\section*{Variance of multilevel trajectory splitting}

\subsection*{Problem}

A Monte Carlo simulation of ion implantation follows $M$ source ions to estimate the fraction $Q$ of the dose that comes to rest beyond a depth $x_m$. The way to this depth is divided by $m$ successive levels, each crossed with independent probability $p$. In multilevel splitting, a trajectory that arrives at an intermediate level is replaced by $r$ copies.

\begin{enumerate}
\item[(a)] Find the relative variance of the estimate of $Q$ without splitting.
\item[(b)] Construct the estimate with splitting and show that it is unbiased.
\item[(c)] Derive its relative variance, and specialise to an integer $r=1/p$.
\item[(d)] Confirm the result by counting pairs of copies, and show how the variance can be estimated from one run.
\item[(e)] Compare the two methods at equal work.
\item[(f)] Evaluate the results for a model of the channelling tail of boron in silicon with $p=1/2$ and $m=10$.
\end{enumerate}

\subsection*{Premises and conventions}

Depth is measured from the surface into the target, and the levels lie at $0=x_0<x_1<\dots<x_m$, with $m\ge1$. Stage $k$ of a trajectory begins at level $k-1$. It ends in success when the trajectory first crosses $x_k$, and in failure when the ion stops or leaves the target before doing so.

\begin{enumerate}
\item[P1.] \emph{Tail.} Trajectories are continuous, and an ion that has crossed $x_m$ comes to rest beyond $x_m$. An ion therefore belongs to the tail when it passes all $m$ stages.
\item[P2.] \emph{Stages.} Every stage that is begun succeeds with the same probability $p$, where $0<p<1$, whatever the energy, direction, lateral position and earlier history of the ion. The outcomes of different stages are independent, whether they lie on one trajectory or on different ones.
\item[P3.] \emph{Splitting.} At each intermediate level $k=1,\dots,m-1$, an arriving trajectory is replaced by $r$ copies, the original being counted among them. The number $r$ is a fixed positive integer. Each copy takes over the position, direction and energy of its parent and continues with its own random numbers. A source ion has weight 1, and a copy has $1/r$ times the weight of its parent. No copies are made at $x_0$ or at $x_m$. The choice $r=1$ is the simulation without splitting.
\item[P4.] \emph{Source ions.} The number $M$ is fixed in advance. The source ions are simulated independently and in the same way, in a target that earlier ions have not altered.
\item[P5.] \emph{Work.} Every stage that is begun costs one unit of work, whether it succeeds or fails. Copying costs nothing.
\end{enumerate}

For an estimate $\hat Q$ with mean $Q$, the relative variance is defined as
\begin{equation}
\varepsilon^2=\frac{\operatorname{Var}\hat Q}{Q^2},
\label{eq:def}
\end{equation}
and its square root $\varepsilon$ is the relative standard error.

Three elementary results are needed. First, the indicator of one trial equals 1 with probability $p$ and 0 otherwise. It equals its own square, so its mean is $p$ and its variance is $p-p^2$. Means add, and so do the variances of independent variables. The number $B$ of successes in $n$ independent trials therefore has
\begin{equation}
\mathrm{E}[B]=np,\qquad \operatorname{Var}B=np(1-p).
\label{eq:binom}
\end{equation}

Second, for bounded random variables $X$ and $Y$ the law of total expectation gives $\mathrm{E}[Y]=\mathrm{E}\bigl[\mathrm{E}[Y\mid X]\bigr]$. Applied to $Y^2$ it gives
\[
\mathrm{E}[Y^2]=\mathrm{E}\bigl[\operatorname{Var}(Y\mid X)\bigr]+\mathrm{E}\bigl[(\mathrm{E}[Y\mid X])^2\bigr].
\]
Subtracting $(\mathrm{E}[Y])^2$ from both sides yields the law of total variance,
\begin{equation}
\operatorname{Var}Y=\mathrm{E}\bigl[\operatorname{Var}(Y\mid X)\bigr]+\operatorname{Var}\bigl(\mathrm{E}[Y\mid X]\bigr).
\label{eq:total}
\end{equation}

Third, the finite geometric sum is
\begin{equation}
\sum_{k=0}^{m-1}b^k=\frac{b^m-1}{b-1}\quad(b\ne1),
\label{eq:geom}
\end{equation}
and it equals $m$ for $b=1$.

\subsection*{(a) The estimate without splitting}

By P1 an ion belongs to the tail when it succeeds $m$ times in succession. By P2 the probabilities of these successes multiply, so
\begin{equation}
Q=p^m.
\label{eq:Q}
\end{equation}
Let $N$ be the number of the $M$ source ions that reach $x_m$, and take $\hat Q=N/M$. By P4, $N$ counts the successes in $M$ independent trials of probability $Q$. Equation~\eqref{eq:binom}, with $Q$ in place of $p$, gives
\[
\mathrm{E}[\hat Q]=\frac{MQ}{M}=Q,\qquad
\operatorname{Var}\hat Q=\frac{MQ(1-Q)}{M^2}=\frac{Q(1-Q)}{M}.
\]
The estimate is unbiased. Division by $Q^2$ gives its relative variance,
\begin{equation}
\varepsilon_{\mathrm{plain}}^2=\frac{1-Q}{MQ}=\frac{p^{-m}-1}{M}.
\label{eq:plain}
\end{equation}

\subsection*{(b) The estimate with splitting and its mean}

Consider one source ion together with all its copies, and call this set a family. Let $Z_k$ be the number of members of the family that arrive at level $k$, counted before the copying at that level. Since $0\le Z_k\le r^{k-1}$, all these variables are bounded. Write $\mu_k=\mathrm{E}[Z_k]$ and $\sigma_k^2=\operatorname{Var}Z_k$.

The first stage is a single trial, so
\begin{equation}
\mu_1=p,\qquad \sigma_1^2=p(1-p).
\label{eq:start}
\end{equation}
For $1\le k\le m-1$, the $Z_k$ arrivals at level $k$ are turned into $rZ_k$ trajectories by P3. By P2 these make $rZ_k$ independent trials of stage $k+1$. At given $Z_k$, equation~\eqref{eq:binom} applies with $n=rZ_k$:
\begin{equation}
\mathrm{E}[Z_{k+1}\mid Z_k]=aZ_k,\qquad
\operatorname{Var}(Z_{k+1}\mid Z_k)=a(1-p)Z_k,
\label{eq:cond}
\end{equation}
where
\[
a=rp
\]
is the mean number of arrivals at the next level per arrival at the present one. Both relations also hold for $Z_k=0$, when the family has died out and both sides vanish.

Averaging the first relation over $Z_k$ gives $\mu_{k+1}=a\mu_k$. With the starting value \eqref{eq:start},
\begin{equation}
\mu_k=p\,a^{k-1}.
\label{eq:mean}
\end{equation}

A trajectory that arrives at $x_m$ has been split at $m-1$ levels, so it carries the weight $w=r^{-(m-1)}$. The score of family $i$ is the total weight that it brings to $x_m$, and the estimate is the mean score per source ion:
\begin{equation}
Y_i=w\,Z_m^{(i)},\qquad \hat Q=\frac1M\sum_{i=1}^{M}Y_i.
\label{eq:est}
\end{equation}
All families have the same distribution by P4. Equations \eqref{eq:mean} and \eqref{eq:Q} then give
\begin{equation}
\mathrm{E}[\hat Q]=w\mu_m=r^{-(m-1)}\,p\,(rp)^{m-1}=p^m=Q.
\label{eq:unbiased}
\end{equation}
The factor $r^{m-1}$ gained in the number of arrivals cancels against the weight, and the estimate is unbiased for every positive integer $r$.

\subsection*{(c) The variance with splitting}

The scores of different families are independent by P4, so their variances add:
\[
\operatorname{Var}\hat Q=\frac{1}{M^2}\,M\,w^2\sigma_m^2=\frac{w^2\sigma_m^2}{M}.
\]
Divide by $Q^2=w^2\mu_m^2$, which follows from \eqref{eq:unbiased}. The weight cancels, and \eqref{eq:def} becomes
\begin{equation}
\varepsilon^2=\frac{v_m}{M},\qquad v_k=\frac{\sigma_k^2}{\mu_k^2}.
\label{eq:reduce}
\end{equation}
The problem is thus reduced to the relative variance $v_m$ of the number of arrivals in one family.

Apply \eqref{eq:total} with $Y=Z_{k+1}$ and $X=Z_k$, and insert the conditional moments \eqref{eq:cond}:
\begin{equation}
\sigma_{k+1}^2=\mathrm{E}\bigl[a(1-p)Z_k\bigr]+\operatorname{Var}(aZ_k)
=a(1-p)\mu_k+a^2\sigma_k^2.
\label{eq:rec}
\end{equation}
The first term is the variance created by the trials of stage $k+1$. The second is the variance already present at level $k$, carried forward with the square of the multiplication factor.

Divide \eqref{eq:rec} by $\mu_{k+1}^2=a^2\mu_k^2$, and use $a\mu_k=pa^k$ from \eqref{eq:mean}:
\begin{equation}
v_{k+1}=v_k+\frac{1-p}{a\mu_k}=v_k+\frac{1-p}{p}\,a^{-k}.
\label{eq:vrec}
\end{equation}
By \eqref{eq:start} the starting value is $v_1=(1-p)/p$, which has the form of the added term with $k=0$. Summing \eqref{eq:vrec} from $k=1$ to $m-1$ cancels the intermediate values $v_2,\dots,v_{m-1}$ and leaves
\begin{equation}
V_r\equiv M\varepsilon^2=v_m=\frac{1-p}{p}\sum_{k=0}^{m-1}a^{-k}.
\label{eq:general}
\end{equation}

For $r=1$ we have $a=p$, and \eqref{eq:geom} with $b=1/p$ gives
\[
V_1=\frac{1-p}{p}\,\frac{p^{-m}-1}{p^{-1}-1}=p^{-m}-1,
\]
in agreement with \eqref{eq:plain}.

Now let $1/p$ be an integer and choose $r=1/p$, so that $a=1$. The mean number of arrivals per family is then $\mu_k=p$ at every level. The recursion \eqref{eq:rec} becomes $\sigma_{k+1}^2=\sigma_k^2+p(1-p)$, with the solution
\begin{equation}
\sigma_k^2=k\,p(1-p).
\label{eq:sigma}
\end{equation}
Each of the $m$ terms of the sum in \eqref{eq:general} equals 1. The required result is
\begin{equation}
\boxed{\;\varepsilon_{\mathrm{split}}^2=\frac{m(1-p)}{Mp}
\qquad\text{compared with}\qquad
\varepsilon_{\mathrm{plain}}^2=\frac{p^{-m}-1}{M}\;}
\label{eq:result}
\end{equation}
It holds under P1--P4, with $r=1/p$ an integer, for every $M\ge1$ and $m\ge1$.

To compare the two expressions, put $u=(1-p)/p$, the relative variance of a single trial. Then $1/p=1+u$, and the binomial theorem gives
\begin{equation}
M\varepsilon_{\mathrm{plain}}^2=(1+u)^m-1=mu+\sum_{j=2}^{m}\binom{m}{j}u^j,
\qquad M\varepsilon_{\mathrm{split}}^2=mu.
\label{eq:compare}
\end{equation}
For $m=1$ there is no intermediate level, and the two variances coincide. For $m\ge2$ the remaining sum is positive, so splitting gives the smaller variance. By \eqref{eq:Q}, $m=\ln(1/Q)/\ln(1/p)$. At fixed $p$ and $M$, the relative variance with splitting therefore grows in proportion to $\ln(1/Q)$, whereas without splitting it grows in proportion to $1/Q-1$.

\subsection*{(d) Pairs of copies and the error estimate}

Label each possible path through a family by the copy that it follows at each of the $m-1$ intermediate levels. There are $L=r^{m-1}$ labels. By P2 we may draw an independent outcome in advance for every stage of this tree, and discard the outcomes that lie behind a failure. Let $J_\alpha$ equal 1 if all $m$ stages of path $\alpha$ succeed, and 0 otherwise. Then
\[
Z_m=\sum_\alpha J_\alpha,\qquad \mathrm{E}[J_\alpha]=p^m.
\]

Two different paths first choose different copies at some level $j$, with $1\le j\le m-1$. They share stages $1$ to $j$, and each has $m-j$ further stages of its own. Both reach $x_m$ when $j+2(m-j)$ independent trials succeed, so
\begin{equation}
\mathrm{E}[J_\alpha J_\beta]=p^{2m-j},\qquad
\operatorname{Cov}(J_\alpha,J_\beta)=p^{2m}\bigl(p^{-j}-1\bigr)>0.
\label{eq:cov}
\end{equation}

To count the ordered pairs that separate at level $j$, choose the first path in $r^{m-1}$ ways. The second path must agree with it before level $j$, take one of the other $r-1$ copies at level $j$, and take any copy at each of the $m-1-j$ later intermediate levels. The number of such pairs is
\[
n_j=r^{m-1}(r-1)\,r^{m-1-j}.
\]
Since $J_\alpha^2=J_\alpha$, the product $Z_m(Z_m-1)$ is the sum of $J_\alpha J_\beta$ over all ordered pairs of different paths. Hence
\begin{equation}
\mathrm{E}\bigl[Z_m(Z_m-1)\bigr]=\sum_{j=1}^{m-1}(r-1)\,r^{2m-2-j}\,p^{2m-j}.
\label{eq:pairs}
\end{equation}
For $r=1/p$ every term equals $(r-1)p^2=p(1-p)$. Adding $\mu_m-\mu_m^2=p-p^2$ converts this moment into the variance:
\[
\sigma_m^2=(m-1)\,p(1-p)+p(1-p)=m\,p(1-p).
\]
This reproduces \eqref{eq:sigma} at $k=m$, and with it \eqref{eq:result}, without the recursion.

The covariances \eqref{eq:cov} must be kept in an error estimate. If the $ML$ paths of a run were treated as independent trials of probability $Q$, the argument of part (a) would give, for $r=1/p$ and hence $LQ=p$,
\begin{equation}
\varepsilon_{\mathrm{ind}}^2=\frac{1-Q}{MLQ}=\frac{1-p^m}{Mp},
\qquad
\frac{\varepsilon_{\mathrm{split}}^2}{\varepsilon_{\mathrm{ind}}^2}=\frac{m(1-p)}{1-p^m}.
\label{eq:naive}
\end{equation}
By \eqref{eq:geom} this ratio is $m$ divided by $1+p+\dots+p^{m-1}$. It exceeds 1 for $m\ge2$, so that treatment understates the variance.

The family scores $Y_i$ are independent, and for $M\ge2$ they provide the estimate
\begin{equation}
s^2=\frac{1}{M(M-1)}\sum_{i=1}^{M}\bigl(Y_i-\hat Q\bigr)^2.
\label{eq:sample}
\end{equation}
To find its mean, use the identity
\[
\sum_{i=1}^{M}\bigl(Y_i-\hat Q\bigr)^2=\sum_{i=1}^{M}(Y_i-Q)^2-M\bigl(\hat Q-Q\bigr)^2.
\]
The first term on the right has mean $M\operatorname{Var}Y_1$, and the subtracted term has mean $M\operatorname{Var}\hat Q=\operatorname{Var}Y_1$. Thus $\mathrm{E}[s^2]=\operatorname{Var}Y_1/M=\operatorname{Var}\hat Q$. Summing the weights within each family before squaring therefore gives an unbiased estimate of the variance.

\subsection*{(e) Comparison at equal work}

A family begins stage 1 once. It begins stage $k+1$ a number $rZ_k$ of times, with mean $r\mu_k=a^k$ by \eqref{eq:mean}. Under P5 the mean work per source ion is therefore
\begin{equation}
C_r=\sum_{k=0}^{m-1}a^k,\qquad
C_1=\frac{1-p^m}{1-p},\qquad C_{1/p}=m.
\label{eq:cost}
\end{equation}
The mean work of a run is $W=MC_r$, and its relative variance is $\varepsilon^2=V_r/M$. Their product does not depend on $M$:
\begin{equation}
K_r\equiv W\varepsilon^2=V_rC_r
=\frac{1-p}{p}\Biggl(\sum_{k=0}^{m-1}a^{-k}\Biggr)\Biggl(\sum_{l=0}^{m-1}a^{l}\Biggr).
\label{eq:K}
\end{equation}
A prescribed error $\varepsilon$ requires $M=V_r/\varepsilon^2$ source ions, rounded up to an integer. Before rounding, the corresponding mean work is $W=K_r/\varepsilon^2$, so the method with the smaller $K_r$ needs less work.

In the product of the two sums, the $m$ terms with $k=l$ each equal 1. For each $d=1,\dots,m-1$ there are $m-d$ terms $a^d$ and $m-d$ terms $a^{-d}$. Use $a^d+a^{-d}=2+(a^{d/2}-a^{-d/2})^2$, together with $m+2\sum_{d=1}^{m-1}(m-d)=m^2$, to obtain
\begin{equation}
K_r=\frac{1-p}{p}\Biggl[m^2+\sum_{d=1}^{m-1}(m-d)\bigl(a^{d/2}-a^{-d/2}\bigr)^2\Biggr].
\label{eq:opt}
\end{equation}
Every square vanishes at $a=1$ and is positive for $a\ne1$. For given $p$ with $1/p$ an integer, and given $m\ge2$, the choice $r=1/p$ therefore minimises the work among all fixed splitting numbers.

The two values to be compared are
\[
K_{1/p}=\frac{m^2(1-p)}{p},\qquad K_1=\frac{(1-p^m)^2}{p^m(1-p)}.
\]
Under P1--P5, splitting reduces the variance at equal mean work by the factor
\begin{equation}
G=\frac{K_1}{K_{1/p}}=\frac{(1-p^m)^2}{m^2\,p^{m-1}(1-p)^2}.
\label{eq:gain}
\end{equation}

\subsection*{(f) Numerical illustration: a boron channelling tail in silicon}

Model the tail as follows. Each boron ion starts in a channel of the silicon crystal at $x_0=0$ and moves inward. It is removed from the channel with a constant probability $1/\lambda$ per unit depth, and is counted as stopped at the depth of its removal. Take an assumed length $\lambda=50$~nm; the depths obtained from it are those of the model.

The probability $P$ of remaining in the channel obeys $\mathrm{d}P/\mathrm{d}x=-P/\lambda$. An ion in the channel thus survives a further distance $\Delta$ with probability $\exp(-\Delta/\lambda)$, whatever its history, as P2 requires. For $p=1/2$ and $m=10$ the level spacing and the final depth are
\[
\Delta=\lambda\ln\frac1p=34.7\ \mathrm{nm},\qquad
x_m=m\Delta=347\ \mathrm{nm}.
\]
By \eqref{eq:Q} the tail holds one part in $1024$ of the dose, or $0.0977\,\%$. The splitting number is $r=1/p=2$, and each arrival at $x_m$ carries the weight $w=1/512$.

For a run of $M=10000$ source ions, equation~\eqref{eq:result} gives
\[
\varepsilon_{\mathrm{split}}^2=\frac{10}{M}=0.0010,\qquad
\varepsilon_{\mathrm{plain}}^2=\frac{1023}{M}=0.1023.
\]
The table lists the values from \eqref{eq:mean}, \eqref{eq:general}, \eqref{eq:cost} and \eqref{eq:K} for these two cases and for three copies per level.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $r=1$ & $r=2$ & $r=3$\\
\hline
Mean arrivals at $x_m$, $M\mu_m$ & $9.77$ & $5000$ & $192217$\\
Relative variance times $M$, $V_r$ & $1023$ & $10$ & $2.95$\\
Relative standard error $\varepsilon$ (\%) & $32.0$ & $3.16$ & $1.72$\\
Mean work per source ion, $C_r$ & $1.998$ & $10$ & $113$\\
Work times relative variance, $K_r$ & $2044$ & $100$ & $334$\\
\hline
\end{tabular}
\end{center}

Three copies give a smaller variance per source ion than two, but a larger $K_r$, as \eqref{eq:opt} requires. For $r=2$, treating the paths as independent would give an error of $1.41\,\%$ by \eqref{eq:naive}, too small by a factor of $2.24$.

A prescribed relative standard error of $5\,\%$ requires $409200$ source ions without splitting and $4000$ with two copies per level. Splitting thus lowers the number of source ions by a factor of $102.3$ and raises the mean work per source ion by a factor of $5.00$. By \eqref{eq:gain}, the same error is reached with the mean work reduced by the factor $G=20.4$.

Two copies per level need the least work at every $m\ge2$, and their advantage widens as the tail lies deeper. The curves show $K_r$ from \eqref{eq:K} against the number of levels at fixed $p=1/2$, drawn continuously through the integer values of $m$, with the case $m=10$ of the table marked. For $r=2$ it grows only as $m^2$, whereas at large $m$ it grows exponentially both for $r=1$, through the variance $V_1$, and for $r=3$, through the work per source ion $C_3$.

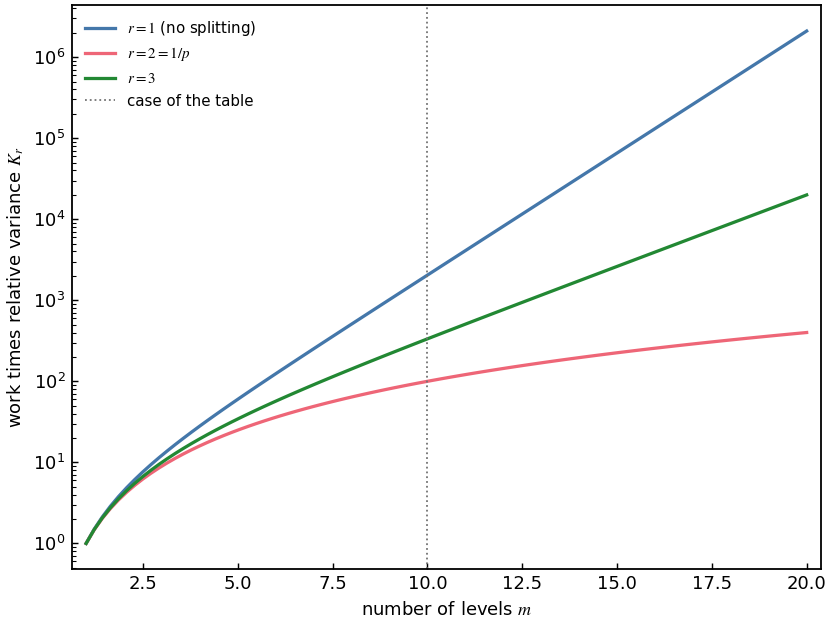

